Dear colleague,

Two coupled concentrations, one for the grains and one for their boundaries, are enough to derive the diffusivity that governs a drive-in along the grain boundaries of a polysilicon film:

$$D_\mathrm{eff}=\frac{(1-g)D+g\,s\,D_b}{1-g+g\,s}.\tag{1}$$

Here $D$ is the diffusivity in the grains, $D_b$ that in the boundaries, $g$ the volume fraction of the boundaries and $s$ the segregation coefficient. The general statement is that the mean concentration diffuses with this coefficient once $\sqrt{Dt}$ greatly exceeds the grain size $d$, where $t$ is the annealing time. This condition defines Harrison's regime A.

I will solve the two-state model in closed form, compare it with a grain resolved in space, and give you numbers for a model of boron in polysilicon. You will see that (1) gives the mean square width of the profile at every time, provided the dopant starts in equilibrium between grains and boundaries. Regime A is what makes the shape of the profile Gaussian as well.

## Premises

1. The grains are parallel slabs of width $d$, separated by boundaries of width $\delta$, so that $g=\delta/(d+\delta)$. The coordinate $x$ runs along the boundaries, in the direction of the mean flux, and $y$ runs across them. The structure does not change during the anneal.
2. The temperature is constant, all the dopant is mobile, and there is no drift. The coefficients $D$, $D_b$ and $s$ do not depend on concentration or position, and $D_b>D$.
3. The concentrations $c$ and $c_b$ are counted per unit volume of grain and of boundary, respectively. In equilibrium $c_b=sc$.
4. The medium is unbounded in $x$, and a dose $Q$ per unit area starts as a thin sheet at $x=0$. The solution is even in $x$, so no flux crosses that plane. The half $x>0$ therefore describes your drive-in of a shallow predeposited dose $Q/2$ under a sealed surface.

## The two-state model

Equation (1) contains two diffusivities and a partition between them, so the model needs at least two states. Let $c$ stand for the average across a grain, and put $u=(1-g)c$ and $w=g\,c_b$. These are the amounts of dopant in grains and in boundaries per unit volume of film, and the mean concentration is $C=u+w$. In equilibrium the boundaries hold the share

$$p=\frac{gs}{1-g+gs}\tag{2}$$

of the dopant. With $\Delta=D_b-D$, equation (1) becomes

$$D_\mathrm{eff}=(1-p)D+pD_b=D+p\Delta .\tag{3}$$

I let an atom pass from grain to boundary at a rate $a$ and return at a rate $b$:

$$\begin{aligned}\partial_t u&=D\,\partial_x^2u-au+bw,\\ \partial_t w&=D_b\,\partial_x^2w+au-bw.\end{aligned}\tag{4}$$

The exchange must vanish when $c_b=sc$, which requires $a/b=gs/(1-g)=p/(1-p)$. One free parameter remains, the exchange time $\tau=1/(a+b)$, and in terms of it

$$a=\frac{p}{\tau},\qquad b=\frac{1-p}{\tau}.$$

Adding the two equations (4) removes the exchange terms:

$$\partial_tC=\partial_x^2\,(Du+D_bw).\tag{5}$$

If local equilibrium held everywhere, we would have $w=pC$ and $u=(1-p)C$, and (5) would be Fick's law with the coefficient (3). Diffusion itself disturbs that equilibrium, however. Inserting the equilibrium partition into (4) gives $\partial_t(w-pC)=p(1-p)\Delta\,\partial_x^2C$, which differs from zero wherever the profile is curved. We therefore have to solve (4) to learn when (1) applies.

## The width of the profile

Let $f(t)=Q^{-1}\int w\,dx$ be the share of the whole dose that sits in the boundaries, with initial value $f_0$. Integrating the second equation of (4) over $x$ gives $df/dt=(p-f)/\tau$, so that

$$f(t)=p+(f_0-p)\,e^{-t/\tau}.$$

Now multiply (5) by $x^2$ and integrate twice by parts. The mean square width $\langle x^2\rangle=Q^{-1}\int x^2C\,dx$ then obeys $d\langle x^2\rangle/dt=2(D+f\Delta)$, and its solution is

$$\langle x^2\rangle=2D_\mathrm{eff}\,t+2\Delta\,(f_0-p)\,\tau\left(1-e^{-t/\tau}\right).\tag{6}$$

For an equilibrium start, $f_0=p$, the second term vanishes. The model then gives $\langle x^2\rangle=2D_\mathrm{eff}t$ exactly, at every time and for any exchange time. For another start the second term tends to a constant, and the slope of $\langle x^2\rangle$ against $t$ tends to $2D_\mathrm{eff}$.

If your predeposition leaves the same concentration in grains and boundaries, then $f_0=g$, and

$$f_0-p=\frac{g(1-g)(1-s)}{1-g+gs}.$$

For $s=1$ such a uniform start is already the equilibrium start. I take $f_0=p$ from here on, except where I say otherwise.

## The full solution

Define the normalized transform $\hat C(q,t)=Q^{-1}\int C\,e^{-iqx}\,dx$, and likewise $\hat u$ and $\hat w$. For each wave number $q$, equations (4) reduce to a two-by-two problem:

$$\frac{d}{dt}\begin{pmatrix}\hat u\\ \hat w\end{pmatrix}=-\begin{pmatrix}Dq^2+a&-b\\ -a&D_bq^2+b\end{pmatrix}\begin{pmatrix}\hat u\\ \hat w\end{pmatrix}.$$

Write the eigenvalues of the matrix, which are the decay rates, as $\Gamma=Dq^2+\mu/\tau$, and put $\xi=\Delta q^2\tau$. The characteristic equation becomes

$$\mu^2-(1+\xi)\,\mu+p\,\xi=0,\tag{7}$$

with the roots

$$\mu_\pm=\tfrac12\left(1+\xi\pm R\right),\qquad R=\sqrt{(1+\xi)^2-4p\xi}.\tag{8}$$

At $q=0$ the two rates are $\Gamma_-=0$, which expresses conservation of the dose, and $\Gamma_+=1/\tau$, which describes the relaxation of the partition. For small $\xi$ we have $\mu_-=p\xi-p(1-p)\xi^2+O(\xi^3)$, and hence

$$\Gamma_-=D_\mathrm{eff}\,q^2-p(1-p)\Delta^2\tau\,q^4+O(q^6).\tag{9}$$

The coefficient (1) thus appears a second time, as the long-wave limit of $\Gamma_-/q^2$.

The initial conditions are $\hat C=1$ and, from (5) with the equilibrium start, $\partial_t\hat C=-D_\mathrm{eff}q^2$. They fix the weights of the two modes:

$$\hat C=A_-e^{-\Gamma_-t}+A_+e^{-\Gamma_+t},\qquad A_+=\frac{p\xi-\mu_-}{R},\quad A_-=1-A_+.\tag{10}$$

This is the complete solution. Fick's law with the coefficient (1) would give $e^{-D_\mathrm{eff}q^2t}$ in its place, the transform of the Gaussian

$$C_G=\frac{Q}{\sqrt{4\pi D_\mathrm{eff}t}}\,\exp\!\left(-\frac{x^2}{4D_\mathrm{eff}t}\right).$$

## How far the profile is from a Gaussian

We can enclose (10) between two bounds. At $\mu=p\xi$ the left side of (7) equals $-p(1-p)\xi^2$, which is negative, so $p\xi$ lies between the two roots. Both weights in (10) are therefore positive, and the weighted mean of the two rates is $D_\mathrm{eff}q^2$. Since the exponential is convex, $\hat C\ge e^{-D_\mathrm{eff}q^2t}$.

For the upper bound, note that $\hat C\le e^{-\Gamma_-t}$ and that (7) can be written as $p\xi-\mu_-=\mu_-(\xi-\mu_-)$. Suppose that the boundaries hold at most half of the dopant, $p\le 1/2$. The right side then increases with $\mu_-$ over the interval $0<\mu_-<p\xi$, so it cannot exceed $p(1-p)\xi^2$. In terms of the scaled wave number $k=q\sqrt{D_\mathrm{eff}t}$, the two bounds are

$$e^{-k^2}\le\hat C\le e^{-k^2+Bk^4},\tag{11}$$

where

$$B=\frac{(1-p)\,\varphi^2}{a\,t},\qquad \varphi=\frac{p\Delta}{D_\mathrm{eff}}=1-\frac{D}{D_\mathrm{eff}}.\tag{12}$$

Because $0<\varphi<1$, we have $B<1/(at)$. At every fixed $k$ the solution therefore tends to that of Fick's law as $at$ grows. The time that enters is $1/a=\tau/p$, the mean stay of an atom in a grain, which is longer than $\tau$ by the factor $1/p$.

A measure of shape that you can take from a depth profile is the excess kurtosis, $K=\langle x^4\rangle/\langle x^2\rangle^2-3$, which is zero for a Gaussian. With $A_+=p(1-p)\xi^2+O(\xi^3)$, the expansion of (10) is

$$\ln\hat C=-D_\mathrm{eff}q^2t+p(1-p)\,\xi^2\left(\frac t\tau-1+e^{-t/\tau}\right)+O(q^6).$$

The coefficient of $q^4$ is one twenty-fourth of the fourth cumulant, $\langle x^4\rangle-3\langle x^2\rangle^2$. Dividing that cumulant by $(2D_\mathrm{eff}t)^2$ gives

$$K=6B\left[1-\frac{\tau}{t}\left(1-e^{-t/\tau}\right)\right].\tag{13}$$

The bracket lies between 0 and 1, so $0<K<6B$.

A second measure is the concentration at $x=0$, your sealed surface, divided by its Gaussian value. Inverting the transform gives

$$P=\frac{C(0,t)}{C_G(0,t)}=\frac{2}{\sqrt\pi}\int_0^\infty\hat C\,dk.\tag{14}$$

The lower bound in (11) shows that $P\ge1$. At long times $\hat C=e^{-k^2}(1+Bk^4)$ to first order in $1/t$, and so $P=1+3B/4$ to that order. If you deduce a diffusivity from the dose and the surface concentration with the Gaussian formula, you obtain $D_\mathrm{app}=D_\mathrm{eff}/P^2$, which cannot exceed $D_\mathrm{eff}$.

## Comparison with a resolved grain

The grain size has not yet entered the exchange time. To bring it in, let $c(x,y,t)$ vary across the grain, $|y|<d/2$. Take each boundary to be uniform across its own width and in equilibrium with the adjoining grain faces, $c_b=s\,c(x,\pm d/2,t)$. For solutions even in $y$,

$$\begin{aligned}\partial_tc&=D\,(\partial_x^2+\partial_y^2)\,c,\\ \delta\,\partial_tc_b&=\delta D_b\,\partial_x^2c_b-2D\,\partial_yc\big|_{y=d/2}.\end{aligned}\tag{15}$$

The factor 2 counts the two grains that feed each boundary. The equilibrium start now means that $c$ is initially independent of $y$.

The result for the width carries over. Integrated over $x$, equations (15) describe diffusion across the structure, for which the equilibrium start is a stationary state. The boundaries therefore keep the share $p$ of the dose. When we multiply by $x^2$ and integrate over grains and boundaries together, the transverse fluxes cancel, leaving $d\langle x^2\rangle/dt=2[(1-p)D+pD_b]$. This argument makes no use of the shape of the cross-section. It holds equally for columnar grains, provided all boundaries are parallel to $x$.

For the shape of the profile, insert a mode $c\propto\cos(2zy/d)\,e^{iqx-\Gamma t}$ with a dimensionless parameter $z$. The first equation of (15) gives

$$\Gamma=Dq^2+\frac{4Dz^2}{d^2},$$

and the second gives $s\delta\,(D_bq^2-\Gamma)=(4D/d)\,z\tan z$. Since $s\delta/d=p/(1-p)$, these combine into

$$p\,z^2+(1-p)\,z\tan z=\eta,\qquad \eta=\frac{p\Delta\,q^2d^2}{4D}.\tag{16}$$

The problem is self-adjoint when the boundary value of $c$ is given the weight $s\delta$ in the scalar product, so $z^2$ is real. The left side of (16) is negative for imaginary $z$ and rises from zero to infinity on $0<z<\pi/2$. There is thus one root $z_0$ in that interval, and all other modes have $z>\pi/2$ and decay faster than $e^{-\pi^2Dt/d^2}$.

Using $z\tan z=z^2+z^4/3+\dots$, we find $z_0^2=\eta-(1-p)\eta^2/3+O(\eta^3)$. The slowest rate is then

$$\Gamma_0=D_\mathrm{eff}\,q^2-\frac{(1-p)\,p^2\Delta^2d^2}{12D}\,q^4+O(q^6).\tag{17}$$

At fixed $k$ the expansion parameter is $\eta=\varphi k^2d^2/(4Dt)$. When $\sqrt{Dt}\gg d$, the other modes have died out, the slowest mode has become flat across the grain and carries the whole weight, and $\Gamma_0t$ tends to $k^2$. This proves the general statement for slabs, including the local equilibrium between $c_b$ and the average of $c$.

The $q^2$ terms of (9) and (17) agree for any $\tau$. The $q^4$ terms agree if we choose

$$\tau=\frac{p\,d^2}{12D},\qquad\text{that is,}\qquad a=\frac{12D}{d^2}.\tag{18}$$

With this choice the two-state model has no free parameter left, and its condition $at\gg1$ reads $12Dt\gg d^2$. Equations (12) and (13) become

$$B=(1-p)\,\varphi^2\,\frac{d^2}{12Dt},\qquad K<\frac{d^2}{2Dt}.\tag{19}$$

The last bound contains neither $D_b$ nor $s$. The length to compare with the grain size is accordingly $\sqrt{Dt}$, formed with the diffusivity of the grain, even when the boundaries carry most of the flux.

The two models differ for short waves. As $q\to\infty$, $\mu_-$ tends to $p$, so that $\Gamma_--Dq^2$ tends to $12D/d^2$. In the slab $z_0$ tends to $\pi/2$, so that $\Gamma_0-Dq^2$ tends to $\pi^2D/d^2$.

## Numbers for a model of boron in polysilicon

I use the following assumed parameters, so the results belong to the model and are not measured properties of a film: $d$ = 50 nm, $\delta$ = 0.5 nm, $D$ = 1.0 × 10⁻¹⁴ cm²/s, $D_b$ = 1.0 × 10⁻¹¹ cm²/s and, for boron, $s$ = 1.

At this value of $s$, equation (2) gives $p=g$ = 0.00990, and (1) reduces to Hart's volume average, $(1-g)D+gD_b$. Its value is $D_\mathrm{eff}$ = 1.09 × 10⁻¹³ cm²/s, or 10.9 times $D$. The boundaries hold 0.99 % of the dopant, but in local equilibrium they carry the share $pD_b/D_\mathrm{eff}$ = 90.9 % of the flux. Equation (18) gives an exchange time $\tau$ = 2.06 s and a mean stay in a grain of $1/a$ = 208 s.

The first table compares the slow rate of the two-state model, from (8), with that of the slab, from the numerical root of (16). Both are divided by $D_\mathrm{eff}q^2$, so Fick's law with (1) corresponds to the value 1.

| $qd$ | Two states, $\Gamma_-/(D_\mathrm{eff}q^2)$ | Slab, $\Gamma_0/(D_\mathrm{eff}q^2)$ |
|---|---|---|
| 0.1 | 0.9926 | 0.9926 |
| 0.3 | 0.9378 | 0.9370 |
| 1 | 0.5909 | 0.5695 |
| 3 | 0.1998 | 0.1841 |

In the first two rows the models agree with each other to better than one percent. In the last two rows both rates fall well below $D_\mathrm{eff}q^2$, and they remain closer to each other than to that value.

The second table follows a drive-in in the two-state model. The width comes from (6), the kurtosis from (13), and the surface ratio from integrating (10) numerically in (14).

| $\sqrt{Dt}/d$ | $t$ (s) | $\sqrt{\langle x^2\rangle}$ (nm) | $K$ | $P$ | $D_\mathrm{app}/D_\mathrm{eff}$ |
|---|---|---|---|---|---|
| 0.25 | 156 | 58.3 | 6.45 | 2.103 | 0.226 |
| 0.5 | 625 | 117 | 1.63 | 1.310 | 0.583 |
| 1 | 2500 | 233 | 0.408 | 1.058 | 0.894 |
| 3 | 22500 | 700 | 0.0454 | 1.006 | 0.989 |

In the first row $t$ is already 76 times $\tau$, yet the kurtosis exceeds 1, so $t\gg\tau$ does not suffice for a Gaussian. The share of the dose that has stayed in the grains since the start is $(1-p)e^{-at}$, here 47 %. That part has spread with $D$ alone and forms a narrow core at the surface. In the last row $P-1$ = 0.00574, against the first-order value $3B/4$ = 0.00567, and the Gaussian formula returns $D_\mathrm{eff}$ to within two percent. The second moment returns $D_\mathrm{eff}$ in all four rows.

How long must you anneal before the Gaussian formula returns $D_\mathrm{eff}$? The plot shows $D_\mathrm{app}/D_\mathrm{eff}=1/P^2$ against $\sqrt{Dt}/d$ for the two-state model with the parameters above and the equilibrium start, both from (14) and from the first-order form $P=1+3B/4$. The apparent diffusivity rises from near the grain value $D$ at short times to 89 % of $D_\mathrm{eff}$ at $\sqrt{Dt}=d$, and beyond that point the two curves run together toward the value that the second moment gives at every time.

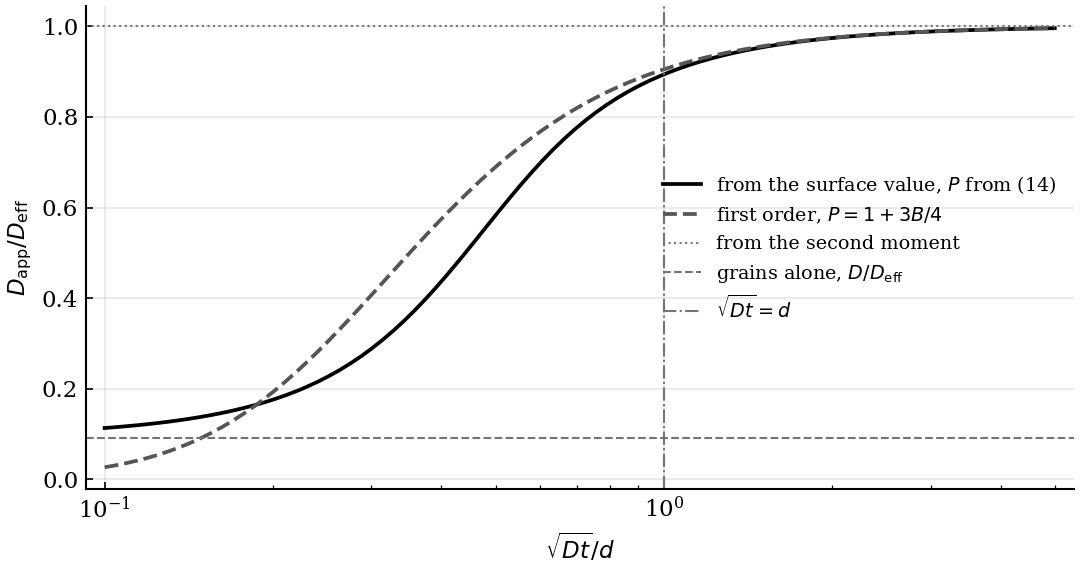

## When the segregation coefficient is close to 1

Differentiating (3) with $dp/ds=p(1-p)/s$ gives

$$\frac{\partial\ln D_\mathrm{eff}}{\partial\ln s}=(1-p)\,\varphi,$$

which is 0.899 for our parameters. A small relative change in $s$ thus passes almost in full into $D_\mathrm{eff}$. For the assumed alternatives $s$ = 0.8 and $s$ = 1.25, equation (1) gives 8.93 × 10⁻¹⁴ cm²/s and 1.33 × 10⁻¹³ cm²/s.

The numerator of (1) contains $s$ through the product $sD_b$, and the denominator is $1+g(s-1)$. If you raise $s$ to 1.25 while holding $sD_b$ fixed, $D_\mathrm{eff}$ falls by just 0.25 %. With $g$ and $D$ known, a width measured on this model film therefore determines $sD_b$, and hardly constrains the two factors separately.

For $s\ne1$ a uniform start also brings in the second term of (6). With $s$ = 1.25 and the original $D_b$, it lowers $\langle x^2\rangle$ by at most 12.6 nm², compared with $2D_\mathrm{eff}t$ = 6.67 × 10⁴ nm² at $\sqrt{Dt}=d$.

To plan an anneal for which the profile is Gaussian within a chosen tolerance, use the bound in (19). For $K$ below 0.05 it suffices to anneal for 25000 s in this model, whatever the values of $s$ and of $D_b>D$. For the original parameters the root mean square depth is then 738 nm, and premise 4 requires the film and its boundaries to extend well beyond that depth.